\section*{Column leakage near the freezing threshold: solution key}

\subsection*{Question}

A column of a NOR flash array holds $N=512$ unselected cells at a common gate bias and at $300\,\mathrm{K}$. Their threshold voltages $V_{T,i}$ are independent and Gaussian, with median $V_m$ and standard deviation $s=0.2\,\mathrm{V}$. Each cell leaks in proportion to $\exp(-V_{T,i}/v)$ with $v=0.05\,\mathrm{V}$. This is a model column. Written as $v=nk_BT/q$, with $q$ the elementary charge, the slope corresponds to $n=1.93$.

(a) State the leading law for the typical total leakage. (b) Find where it assumes that $s/v$ is far from the freezing threshold. (c) Drop this assumption and derive the first correction. (d) Evaluate the correction. (e) Test it at the given $N$.

\subsection*{Conventions}

Depth of over-erasure is measured in standard deviations, $x_i=(V_m-V_{T,i})/s$, so that a positive $x_i$ means a threshold below the median. Leakage is measured in units of the median-cell leakage. With
\begin{equation}
\lambda=\frac{s}{v},\qquad c=\sqrt{2\ln N},\qquad h=\lambda-c,
\end{equation}
the total leakage is
\begin{equation}
Z=\sum_{i=1}^{N}e^{\lambda x_i}.
\label{eq:Z}
\end{equation}
The standard Gaussian density is $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, and $\Phi(x)$ is its integral from $-\infty$ to $x$. Angle brackets denote the mean over the threshold distribution.

\subsection*{(a) The leading law [4 marks]}

The mean number of cells per unit depth is $N\varphi(x)$. To exponential order it is $\exp(\ln N-x^2/2)$, which falls below one at $x=c$. The edge of the populated range is therefore $x=c$, and the leakage exponent to be maximised over $0\le x\le c$ is
\begin{equation}
g(x)=\ln N-\frac{x^2}{2}+\lambda x .
\end{equation}
For $\lambda<c$ the maximum lies inside the range, at $x=\lambda$. For $\lambda>c$ it lies at the edge. Hence
\begin{equation}
\ln Z\simeq
\left\{
\begin{array}{ll}
\ln N+\lambda^2/2, & \lambda<c,\\[2pt]
\lambda c, & \lambda>c.
\end{array}
\right.
\label{eq:law}
\end{equation}
The sign $\simeq$ means that the ratio of $\ln Z$ to the right-hand side tends to one in probability as $N\to\infty$ at fixed $\lambda/c$. This is the free-energy theorem of the random energy model, whose premise of independent Gaussian levels is met here. The second line describes the frozen column, whose leakage exponent is set by the most over-erased cells.

\subsection*{(b) Where the assumption enters [4 marks]}

Completing the square in the leakage-weighted density gives
\begin{equation}
N\varphi(x)\,e^{\lambda x}=N e^{\lambda^2/2}\,\varphi(x-\lambda).
\label{eq:weight}
\end{equation}
The mean leakage is thus spread over depth as a Gaussian of unit width centred at $x=\lambda$. The part below the edge is the fraction $\Phi(c-\lambda)=\Phi(-h)$.

The leading law replaces this fraction by its exponential order: by $1$ for $h<0$, and by $e^{-h^2/2}$ for $h>0$. The second replacement produces the frozen line, because
\begin{equation}
\ln N+\frac{\lambda^2}{2}-\frac{h^2}{2}=\lambda c .
\label{eq:square}
\end{equation}
Both replacements rest on $|h|\gg1$: the distance between the centre of the weighted Gaussian and the edge must be large compared with its width. At fixed $\lambda/c\neq1$ this holds as $N\to\infty$, since $|h|=c\,|\lambda/c-1|$ grows without limit.

In the given column
\begin{equation}
\lambda=4,\qquad c=3.53,\qquad h=0.468.
\end{equation}
The column is on the frozen side, but $h$ is smaller than the unit width. The assumption is not met.

\subsection*{(c) The first correction [8 marks]}

Keep $h$ fixed while $N\to\infty$, so that $\lambda=c+h$ grows together with $c$. Split off the cells below the edge:
\begin{equation}
Z_<=\sum_{x_i<c}e^{\lambda x_i}.
\end{equation}

\textbf{Step 1: the mean.} Integrating (\ref{eq:weight}) up to $c$ and using (\ref{eq:square}) gives
\begin{equation}
M=\langle Z_<\rangle=N e^{\lambda^2/2}\,\Phi(-h)=e^{\lambda c}F(h),
\end{equation}
\begin{equation}
F(h)=e^{h^2/2}\,\Phi(-h)=\frac12\,e^{h^2/2}\,\mathrm{erfc}\!\left(\frac{h}{\sqrt2}\right).
\label{eq:F}
\end{equation}

\textbf{Step 2: the spread.} For independent cells the variance of $Z_<$ is at most the sum of the mean squares of the terms. Relative to $M^2$ this sum is
\begin{equation}
r=\frac{N e^{2\lambda^2}\,\Phi(c-2\lambda)}{M^2}.
\end{equation}
Here $c-2\lambda=-(c+2h)$. For $y>0$ the Gaussian tail obeys $\Phi(-y)<\varphi(y)/y$. The exponents combine as
\begin{equation}
(c+h)^2-\frac{c^2}{2}-\frac{(c+2h)^2}{2}=-h^2,
\end{equation}
so that, for $c+2h>0$,
\begin{equation}
r<\frac{e^{-h^2}}{\sqrt{2\pi}\,(c+2h)\,\Phi(-h)^2}.
\label{eq:r}
\end{equation}
At fixed $h$ the bound vanishes as $1/c$. By Chebyshev's inequality $Z_</M\to1$ in probability.

\textbf{Step 3: cells beyond the edge.} Since $N\varphi(c)=1/\sqrt{2\pi}$, the probability that any cell lies beyond $c$ is at most
\begin{equation}
N\Phi(-c)<\frac{1}{c\sqrt{2\pi}},
\end{equation}
which also vanishes. Without such a cell $Z=Z_<$. Therefore, at fixed $h$,
\begin{equation}
\frac{Z}{e^{\lambda c}F(h)}\longrightarrow 1
\quad\mbox{in probability as } N\to\infty .
\label{eq:result}
\end{equation}
The first correction to the frozen line is the factor $F(h)$.

\textbf{Step 4: checks on $F$.} At the threshold $F(0)=1/2$. Differentiation gives
\begin{equation}
F'(h)=hF(h)-\frac{1}{\sqrt{2\pi}} .
\end{equation}
This is negative for $h\le0$ by inspection, and for $h>0$ by the tail inequality of Step 2. So $F$ decreases throughout, and $F\le1/2$ on the whole frozen side. For $h\to-\infty$ one has $F\to e^{h^2/2}$ in ratio, which turns $e^{\lambda c}F$ back into $Ne^{\lambda^2/2}$. For $h\to+\infty$ one has $F\to1/(h\sqrt{2\pi})$ in ratio, which leaves the exponent $\lambda c$ in place. The function $F$ thus joins the two lines of (\ref{eq:law}).

Beyond the threshold $h=0$ the leading law stays level, whereas the corrected curve $F(h)$ keeps falling. Both are plotted against $h$ as typical leakage divided by $e^{\lambda c}$, a form in which they depend on $h$ alone. The vertical line marks the given column at $h=0.468$, where the corrected curve lies clearly below the leading law.

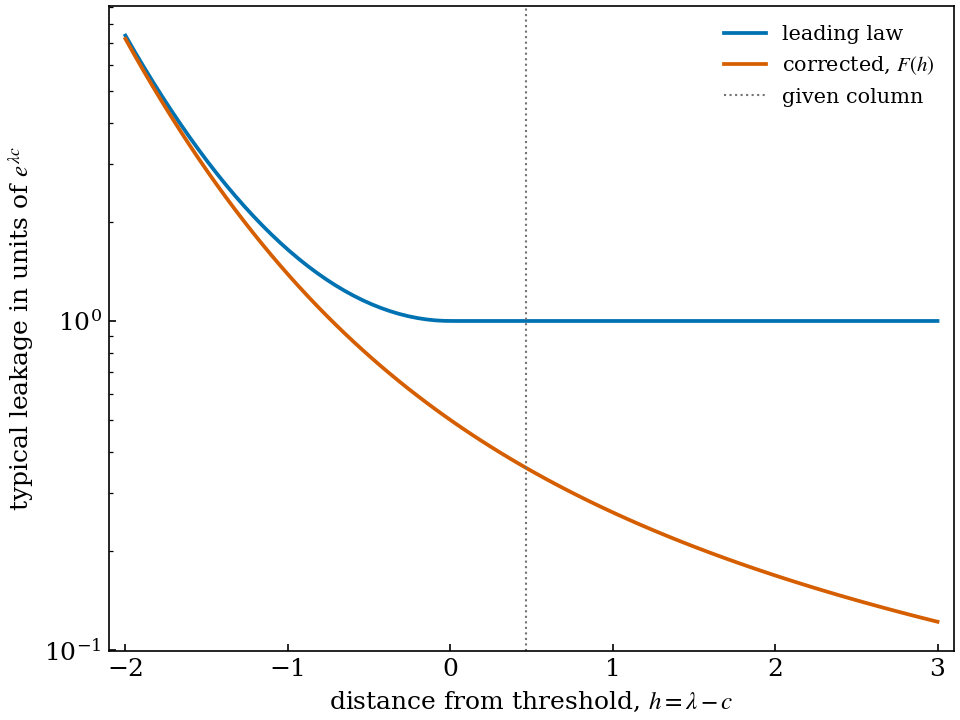

\subsection*{(d) Size in the given column [4 marks]}

The leading law gives $\ln Z=\lambda c=14.1$. The correction is
\begin{equation}
F(h)=0.357,\qquad \ln F(h)=-1.03,
\end{equation}
and the corrected value is $\ln Z=13.1$. The leading law thus exceeds the corrected level by a factor of $2.80$.

Multiplying every cell current by $F$ is equivalent to raising every threshold by $v\ln(1/F)$. The correction therefore corresponds to a common threshold shift of $51.5\,\mathrm{mV}$.

The corrected budget also shows how few cells matter. Let $m$ be the depth that halves $M$, defined by $\Phi(m-\lambda)=\Phi(-h)/2$. It is $m=3.01$. The range $m<x<c$ supplies half of $M$ and contains on average
\begin{equation}
N\left[\Phi(-m)-\Phi(-c)\right]=0.573
\end{equation}
cells, less than one cell of the column.

\subsection*{(e) Test at finite $N$ [5 marks]}

In this column $r=0.670$, so the variance bound does not confine $Z$ closely to $M$. A definition of the typical level that can be evaluated at finite $N$ is needed. For a trial level $z$ define
\begin{equation}
A(z)=-\ln\left\langle e^{-Z/z}\right\rangle
=-N\ln\int_{-\infty}^{\infty}\varphi(x)\,
\exp\!\left(-\frac{e^{\lambda x}}{z}\right)dx ,
\label{eq:A}
\end{equation}
where the second form follows from independence. $A$ decreases with $z$. A total without spread has $A(Z)=1$, so the typical level $z_*$ is defined by $A(z_*)=1$. When $Z/M\to1$ in probability, $A(aM)\to1/a$ for every fixed $a>0$, and hence $z_*/M\to1$. The definition agrees with (\ref{eq:result}) in the limit.

Numerical integration of (\ref{eq:A}) for the given column yields:

\begin{center}
\begin{tabular}{lc}
trial level $z$ & $A(z)$\\
\hline
$e^{\lambda c}$ (leading law) & $0.411$\\
$e^{\lambda c}F(h)$ (corrected) & $0.884$\\
$\frac34\,e^{\lambda c}F(h)$ & $1.09$
\end{tabular}
\end{center}

The last two values lie on opposite sides of one. Since $A$ is monotonic,
\begin{equation}
\frac34\,F(h)<\frac{z_*}{e^{\lambda c}}<F(h),
\end{equation}
that is, the full finite-$N$ factor lies between $0.268$ and $0.357$. The first correction has the right direction and exceeds the full factor by less than one third of its own corrected level's lower bracket, because $F/(3F/4)=4/3$.

The remaining difference belongs to finite $c$. With the same $h$ and an auxiliary column of $\ln N=1800$, the corrected level gives $A=0.989$, closer to one than in the given column.

\textbf{Final answer.} For independent Gaussian thresholds, one common exponential slope and fixed $h=s/v-\sqrt{2\ln N}$, the typical leakage in units of the median-cell leakage is
\begin{equation}
Z_{\mathrm{typ}}\simeq
\exp\!\left(\frac{s}{v}\sqrt{2\ln N}\right)
\frac12\,e^{h^2/2}\,\mathrm{erfc}\!\left(\frac{h}{\sqrt2}\right),
\end{equation}
where $\simeq$ now means that the ratio of the two sides tends to one as $N\to\infty$. In the given column the correction multiplies the frozen law by $0.357$.